## Freeze-out of a deep acceptor: the half-slope law and compensation

**Model.** Al-doped 4H-SiC layer, treated as a parabolic, non-degenerate valence band with one acceptor level.

- Acceptors: $N_a$ = 10¹⁸ cm$^{-3}$. Donors: $N_d$ = 2 × 10¹⁶ cm$^{-3}$, all ionised. Temperature: $T$ = 200 K.
- Assumed: level $E_a$ = 0.2 eV above the valence band edge, degeneracy factor $g$ = 4, and $N_v=N_0(T/T_0)^{3/2}$ with $N_0$ = 2.5 × 10¹⁹ cm$^{-3}$ at $T_0$ = 300 K.
- Electrons in the conduction band are neglected. $E_F$ is measured upward from the valence band edge.

With $p=N_v e^{-E_F/k_BT}$, the ionised acceptor density is

$$N_a^-=\frac{N_a}{1+g\,e^{(E_a-E_F)/k_BT}}=\frac{N_a\,p_1}{p_1+p},\qquad p_1=\frac{N_v}{g}\,e^{-E_a/k_BT}.$$

Define the activation energy as $E_{act}=-d\ln p/d(1/k_BT)$. Since $N_v\propto T^{3/2}$, $p_1$ has activation energy $E_a+\tfrac32k_BT$.

### Wrong attempt

1. Neutrality: $p+N_d=N_a^-$.
2. $N_d/N_a$ = 0.020, so drop $N_d$: $p=N_a^-$.
3. Then $p^2+p_1p-p_1N_a=0$, and
$$p_w=\tfrac12\left[-p_1+\sqrt{p_1^2+4p_1N_a}\right]\approx\sqrt{p_1N_a}\quad(p_1\ll N_a).$$
4. Wrong answer: $p_w$ = 5.56 × 10¹⁵ cm$^{-3}$, with activation energy $\tfrac12(E_a+\tfrac32k_BT)$ = 0.113 eV.

### Symptom

The attempt gives $N_a^-=p_w<N_d$. Neutrality with $p\ge0$ demands $N_a^-\ge N_d$. In the attempt, the donors alone carry more positive charge than the ionised acceptors carry negative charge.

### Faulty line

Line 2. In the neutrality condition $N_d$ is added to $p$, not to $N_a$. Dropping it requires $N_d\ll p$.

### Mended derivation

Keep $N_d$, with $N_d<N_a$:

$$(p+N_d)(p+p_1)=N_ap_1,$$

$$p=\tfrac12\left[-(N_d+p_1)+\sqrt{(N_d+p_1)^2+4p_1(N_a-N_d)}\right].$$

For the slope, write neutrality as $p(p+N_d)=p_1(N_a-N_d-p)$ and differentiate its logarithm:

$$\frac1s\equiv\frac{d\ln p_1}{d\ln p}=1+\frac{p}{p+N_d}+\frac{p}{N_a-N_d-p},\qquad E_{act}=s\left(E_a+\tfrac32k_BT\right).$$

In freeze-out, $p\ll N_a-N_d$, the last term of $1/s$ drops out:

| Regime | $p$ | $s$ |
|---|---|---|
| $p\gg N_d$ | $\sqrt{p_1(N_a-N_d)}$ | $1/2$ |
| $p\ll N_d$ | $p_1(N_a-N_d)/N_d$ | $1$ |

The plain values $E_a/2$ and $E_a$ are therefore the activation energies of $pT^{-3/4}$ and $pT^{-3/2}$ respectively.

**Crossover.** Setting $p=N_d$ gives $p_1=2N_d^2/(N_a-2N_d)$ for $N_a>2N_d$. In this model that occurs at 266 K. Since $s>0$ and $p_1$ rises with $T$, $p<N_d$ at every lower temperature.

### Size of the error

At 200 K:

| | Wrong | Mended |
|---|---|---|
| $p$ (cm$^{-3}$) | 5.56 × 10¹⁵ | 1.42 × 10¹⁵ |
| $E_{act}$ (eV) | 0.113 | 0.212 |

The attempt overestimates the hole density by a factor of 3.92. Its activation energy is 0.534 times the mended one. These figures belong to the model with its assumed parameters.

The wrong density $p_w$ and the mended density $p$ are compared as functions of $1/T$, with $N_a$ = 10¹⁸ cm$^{-3}$ and $N_d$ = 2 × 10¹⁶ cm$^{-3}$ held fixed. The two curves nearly meet at the hot end, on the left. Beyond the crossover at 266 K, where $p$ falls below $N_d$, the mended curve bends towards twice the slope of the wrong one, and the gap widens steadily on cooling.

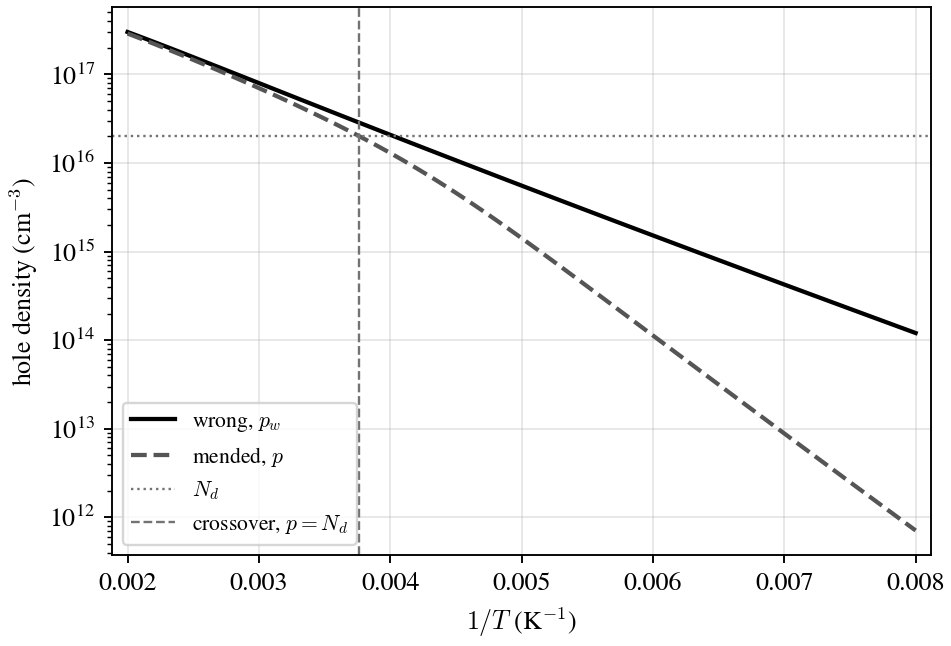

